Inflated sampling of a flip-flop with many varying transistors

PROBLEM

A model flip-flop contains d = 30 transistors. The threshold voltage of transistor i deviates from its nominal value by ΔV_i = σ_V x_i, where x_1, …, x_d are independent standard normal variables. The deviation is counted positive when it lengthens the clock-to-output delay. The delay exceeds its nominal value by

ΔT = Σ a_i ΔV_i,

and the flip-flop fails when ΔT > T_m.

Data:
• standard deviation of each threshold voltage: σ_V = 20 mV (assumed)
• sensitivity of each of the k = 6 critical transistors: a_c = 0.6 ps/mV (assumed)
• sensitivity of each of the other 24 transistors: a_r = 0.1 ps/mV (assumed)
• delay margin: T_m = 124 ps
• scale factor of the inflated sampling: s = 1.5
• number of samples in part (b): N = 20000
• required relative standard error of the failure probability in parts (d) to (f): ε = 10 %

In variance-inflated importance sampling, every x_i is drawn from a normal distribution with mean 0 and standard deviation s > 1. Each sample then receives the likelihood weight w = f/g, where f is the original joint density and g is the density from which the sample is drawn. The overall effective sample fraction is defined as

η = (E_g[w])² / E_g[w²],

where the subscript of E names the density over which the mean is taken.

(a) Derive E_g[w], E_g[w²] and η for general d and s. Show that η falls exponentially with d at any fixed s > 1.

(b) Evaluate η for the flip-flop, the effective number of samples Nη, and the number of added variables that halves η.

(c) Find the probability that a sample has a weight above 1, and the share of the expected total weight that such samples carry.

(d) Find the failure probability p. How many circuit evaluations give the relative standard error ε with plain sampling from f, and how many with all d variables inflated? At what dimension do the two methods break even if T_m/σ_T is held fixed, where σ_T is the standard deviation of ΔT?

(e) Repeat the count of evaluations when the k critical variables are inflated by s and the others are drawn from their original distribution.

(f) Find the largest common scale factor for all d variables that keeps η at 1/2 or above, and the number of evaluations that it requires.

SOLUTION

(a) Moments of the weight

The two densities are products over the variables:

f = Π (2π)^(−1/2) exp(−x_i²/2),
g = Π (2π)^(−1/2) s^(−1) exp(−x_i²/(2s²)).

With R² = Σ x_i², their ratio is

w = s^d exp[−(1 − 1/s²) R²/2].   (1)

Since g is positive everywhere, the mean weight is

E_g[w] = ∫ g (f/g) dx = ∫ f dx = 1.

For the second moment, one factor of w turns the mean over g into a mean over f:

E_g[w²] = ∫ g (f/g)² dx = ∫ f w dx = E_f[w].

This integral factorises into d equal integrals. Each of them is

m = s ∫ (2π)^(−1/2) exp[−x²/2 − (1 − 1/s²) x²/2] dx
  = s ∫ (2π)^(−1/2) exp[−x²/(2v)] dx,

with

1/v = 2 − 1/s², so v = s²/(2s² − 1).   (2)

The Gaussian integral equals √v. Hence

m = s√v = s²/√(2s² − 1),   (3)

E_g[w²] = m^d,  η = m^(−d) = exp(−d ln m).   (4)

It remains to show that m > 1. From equation (3),

m² − 1 = [s⁴ − (2s² − 1)]/(2s² − 1) = (s² − 1)²/(2s² − 1).

The right-hand side is positive for s > 1. Therefore ln m > 0, and η falls exponentially with d at fixed s.

(b) Effective sample fraction of the flip-flop

For s = 1.5, equation (3) gives

m = 1.2027.

A single variable thus raises the second moment by 20.3 %. For all d = 30 variables,

E_g[w²] = m^d = 254,
η = m^(−d) = 0.00394.

Of the N = 20000 samples, the effective number is

Nη = 78.8.

An increase of the dimension by δ multiplies η by m^(−δ). This factor is 1/2 when

δ = ln 2/ln m = 3.76.

The threshold spread σ_V and the sensitivities do not enter η, because the weight depends on the standardised variables x_i and on s.

(c) Where the weight is carried

By equation (1), w falls as R² grows. It exceeds 1 when R² < R_0², with

R_0² = 2d ln s/(1 − 1/s²) = 43.8.

Let C(c) be the probability that the sum of d squared independent standard normal variables is below c. For even d, half of this sum, called y, has the density y^(d/2−1) e^(−y)/(d/2 − 1)!. Repeated integration by parts from 0 to c/2 gives

C(c) = 1 − e^(−c/2) Σ (c/2)^j/j!,  j = 0, …, d/2 − 1.   (5)

Under g the variables x_i/s are standard normal, so R²/s² has the distribution C. The probability that a sample has a weight above 1 is therefore

P_g(w > 1) = C(R_0²/s²) = 0.0702.

The share of the expected total weight carried by these samples is the mean of w restricted to w > 1, divided by E_g[w] = 1. Since gw = f, this is a probability under f:

E_g[w; w > 1] = P_f(w > 1) = C(R_0²) = 0.950.

Thus 7.02 % of the samples are expected to carry 95.0 % of the weight. Inflation moves most samples to radii at which the original density has little probability, and this imbalance of the weights is what η measures.

(d) Failure probability and cost

The delay excess ΔT is a sum of independent normal variables. Its variance under f is the sum of their variances, so

σ_T = σ_V √[k a_c² + (d − k) a_r²]
    = 20 mV × 1.55 ps/mV
    = 31.0 ps.

The margin in units of this standard deviation is

β = T_m/σ_T = 124 ps / 31.0 ps = 4.002.

Let Q(z) = ½ erfc(z/√2) be the probability that a standard normal variable exceeds z. Then

p = Q(β) = 3.14 × 10⁻⁵.

Let I be 1 for a failing sample and 0 otherwise. The estimator of p is the average of wI over n independent samples. Its mean is E_g[wI] = E_f[I] = p, so it is unbiased. With the second moment S = E_g[w²I], its variance is (S − p²)/n. Setting the relative standard error equal to ε gives

n = (S/p² − 1)/ε².   (6)

Plain sampling has w = 1 and I² = I, so S = p and

n_plain = (1/p − 1)/ε² = 3.19 × 10⁶.

For full inflation, S = E_f[wI]. The calculation in part (a) shows that the product fw equals m^d times a normalised density h, under which the x_i are independent normal variables with mean 0 and variance v. Under h the standard deviation of ΔT is √v σ_T. Hence

S_full = m^d Q(β/√v).   (7)

The values are

v = 0.643,
β/√v = 4.991,
Q(β/√v) = 3.00 × 10⁻⁷,
S_full = 254 × 3.00 × 10⁻⁷ = 7.60 × 10⁻⁵.

Equation (6) then gives

n_full = 7.71 × 10⁶.

Full inflation needs 2.42 times as many evaluations as plain sampling. It produces failures more often, but the spread of their weights more than cancels this benefit.

The break-even dimension follows from equating the two second moments, since p² is subtracted from both. At fixed β and s, the condition m^d Q(β/√v) = p gives

d* = ln[p/Q(β/√v)]/ln m = 25.2.

The ratio p/Q(β/√v) = 105 is the benefit in the direction of failure, and it does not depend on d when β is fixed. The penalty m^d grows with every inflated variable. Full inflation has the smaller variance for d < d* and the larger variance for d > d*. The flip-flop with d = 30 lies above the break-even dimension.

(e) Inflation of the critical variables

The densities of the other variables now cancel in f/g. The weight contains the k critical variables alone:

w = s^k exp[−(1 − 1/s²) R_c²/2],

where R_c² is the sum of x_i² over the critical transistors. By the same integrals as in part (a),

E_g[w²] = m^k = 3.03,
η = m^(−k) = 0.330.

The product fw is now m^k times a density under which the critical variables have variance v and the others have variance 1. The standard deviation of ΔT under this density is

σ_h = σ_V √[v k a_c² + (d − k) a_r²] = 25.5 ps.

The second moment of the failure estimator becomes

S_crit = m^k Q(T_m/σ_h).   (8)

With T_m/σ_h = 124 ps / 25.5 ps = 4.858,

Q(T_m/σ_h) = 5.92 × 10⁻⁷,
S_crit = 3.03 × 5.92 × 10⁻⁷ = 1.79 × 10⁻⁶.

Equation (6) gives

n_crit = 1.82 × 10⁵.

This is smaller than n_plain by a factor of 17.5, and smaller than n_full by a factor of 42.5.

The comparison also separates two questions. Plain sampling has η = 1, the largest possible value, yet it needs more evaluations than the inflation of the critical variables. The overall fraction η describes the spread of all weights, whereas the error of p depends on the weights of the failing samples through S.

(f) A smaller scale factor for all variables

Write q = s². From equation (3), m² = q²/(2q − 1), and its derivative is

d(m²)/dq = 2q(q − 1)/(2q − 1)².

This is positive for q > 1, so η = m^(−d) decreases steadily as s rises above 1. The largest permitted scale factor therefore satisfies η = 1/2, or

m = μ, with μ = 2^(1/d) = 1.0234.

Inserting this in equation (3) and squaring gives a quadratic equation for q:

q² − 2μ²q + μ² = 0,
q = μ² ± μ√(μ² − 1).

The product of the roots is μ². The root with the minus sign equals μ/[μ + √(μ² − 1)], which is below 1 and is rejected. Hence

s_h = √[μ² + μ√(μ² − 1)] = 1.127.   (9)

Equation (2) now gives the variance v_h = s_h²/(2s_h² − 1) = 0.825. Since m^d = 2 at this scale, equation (7) becomes

S_h = 2 Q(β/√v_h) = 1.05 × 10⁻⁵,

and equation (6) gives

n_h = 1.06 × 10⁶.

This is fewer than n_plain and more than n_crit. For this model, reducing the common scale from 1.5 to 1.127 turns a loss against plain sampling into a gain, while inflating the critical variables by 1.5 gives the lowest count of the four schemes.

How does the number of evaluations depend on the scale factor when all variables are inflated, and when only the critical ones are? The figure shows both counts against s for d = 30, k = 6, T_m = 124 ps and ε = 10 %, with the count of plain sampling and the scale factor s_h marked. With all variables inflated, the count passes through a shallow minimum near s_h and climbs above plain sampling before s reaches 1.5, whereas with the critical variables inflated it falls well below plain sampling and then stays nearly flat.

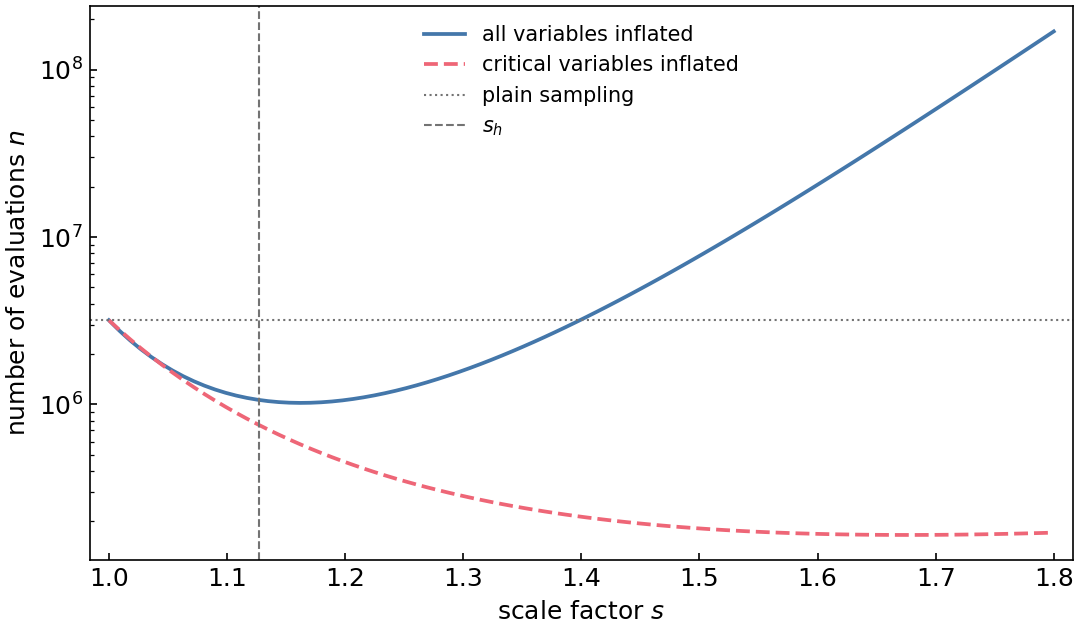

RESULTS

(a) E_g[w] = 1, E_g[w²] = [s²/√(2s² − 1)]^d, η = [√(2s² − 1)/s²]^d.
(b) η = 0.00394; Nη = 78.8; η halves for every 3.76 added variables.
(c) A weight above 1 has probability 0.0702; such samples carry the share 0.950 of the expected total weight.
(d) p = 3.14 × 10⁻⁵; n_plain = 3.19 × 10⁶; n_full = 7.71 × 10⁶; d* = 25.2.
(e) n_crit = 1.82 × 10⁵.
(f) s_h = 1.127; n_h = 1.06 × 10⁶.